**Lecturer:** Here is the problem. An electron beam deposits a steady net absorbed current of magnitude $I$ = 10 nA uniformly over a disk of radius $a$ = 10 µm. The disk lies at the centre of a model conducting-polymer discharge layer with an assumed uniform sheet resistance $R_s$ = 10 MΩ per square. A concentric ring of radius $R$ = 10 mm holds the edge of the layer at zero potential. The layer is ohmic and thin enough to treat as a sheet, and all absorbed charge leaves through it to the ring. Find the steady potential $V(0)$ at the centre.

**Student:** That's one line. Ohm's law gives $IR_s$ = 0.100 V.

**Lecturer:** That is the drop along a square strip carrying uniform current. Here the current spreads through circles. A ring of radius $r$ and width $dr$ has length $dr$ along the current and width $2\pi r$ across it, so its resistance is $R_s\,dr/(2\pi r)$.

**Student:** Then I multiply by $I$ and integrate from the centre to $R$.

**Lecturer:** Your integral of $dr/r$ diverges at $r=0$. How much current crosses a circle inside the disk?

**Student:** All of it has to get out.

**Lecturer:** But what lands outside that circle never crosses it. In steady state, the electron current crossing radius $r$ outward equals what is deposited within $r$:

$$I(r)=\frac{I}{\pi a^2}\,\pi r^2=I\,\frac{r^2}{a^2}\quad(r\le a),\qquad I(r)=I\quad(a\le r\le R).$$

**Student:** Electrons flow outward, so the potential falls outward?

**Lecturer:** It rises. Electrons carry negative charge, so conventional current flows inward, from higher to lower potential. With $I>0$ as a magnitude,

$$\frac{dV}{dr}=\frac{R_s I(r)}{2\pi r}.$$

The units are Ω·A/m = V/m. Now integrate from the centre to the ring, where $V(R)=0$:

$$-V(0)=\frac{IR_s}{2\pi a^2}\int_0^a r\,dr+\frac{IR_s}{2\pi}\int_a^R\frac{dr}{r}
=\frac{IR_s}{4\pi}+\frac{IR_s}{2\pi}\ln\frac{R}{a}.$$

Therefore

$$\boxed{V(0)=-\frac{IR_s}{4\pi}\left[1+2\ln\frac{R}{a}\right]}$$

**Student:** Let me put in the numbers. The radius ratio is $R/a$ = 1000, with no unit. The two drops are:

- inside the disk, $IR_s/(4\pi)$ = 7.96 mV;
- from the disk edge to the ring, $(IR_s/2\pi)\ln(R/a)$ = 110 mV.

So $V(0)$ = −118 mV.

**Lecturer:** Good. The minus sign says that the centre is negative relative to the ring.

**Student:** I still don't trust the logarithm. If I focus the same current into a disk of one tenth the radius, the current density goes up a hundredfold. Surely the potential does too?

**Lecturer:** Put $a/10$ into the formula. The inside drop contains no $a$, so it stays the same. The outside drop gains

$$\frac{IR_s}{2\pi}\ln 10,$$

which is 36.6 mV. The centre then sits at −155 mV.

The potential $V(r)$ is plotted here against the distance $r$ from the centre, on a logarithmic axis, for disk radii of 10 µm and 1 µm, with $I$ = 10 nA, $R_s$ = 10 MΩ per square and $R$ = 10 mm held fixed. Outside the larger disk the two curves coincide. Further in, the curve for the smaller disk keeps falling towards the centre and levels off only within its own disk.

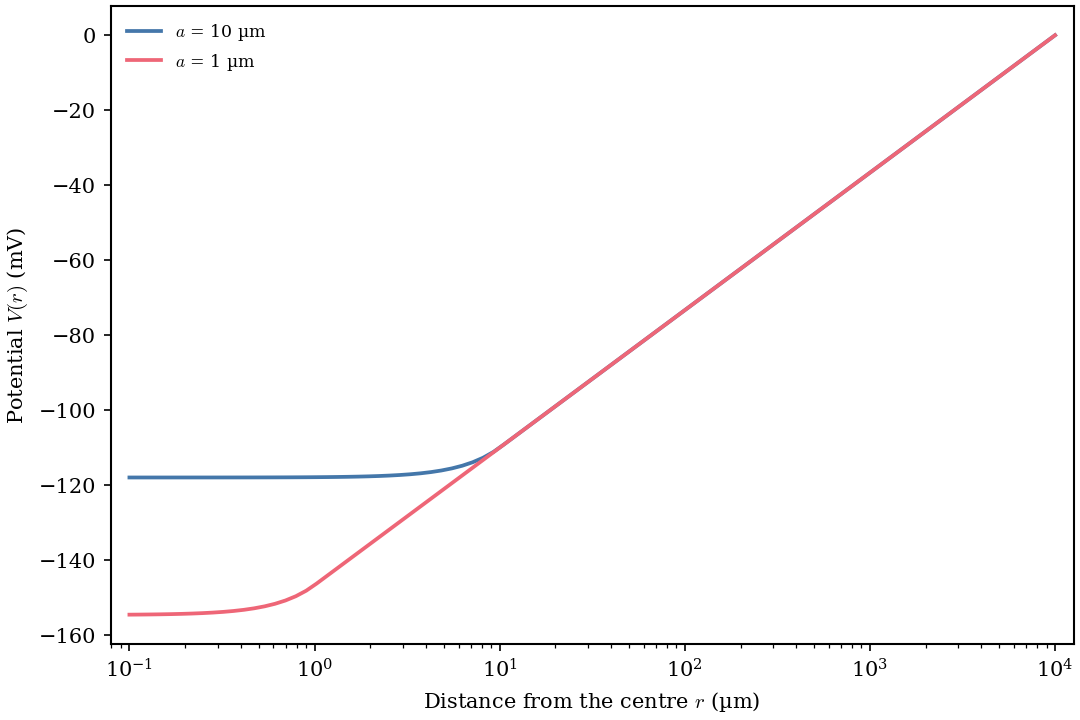

**Student:** So the hundredfold density doesn't even double the potential.

**Lecturer:** Right. At fixed $R$ and $a$, though, doubling either $I$ or $R_s$ does double it, because $V(0)$ is proportional to their product.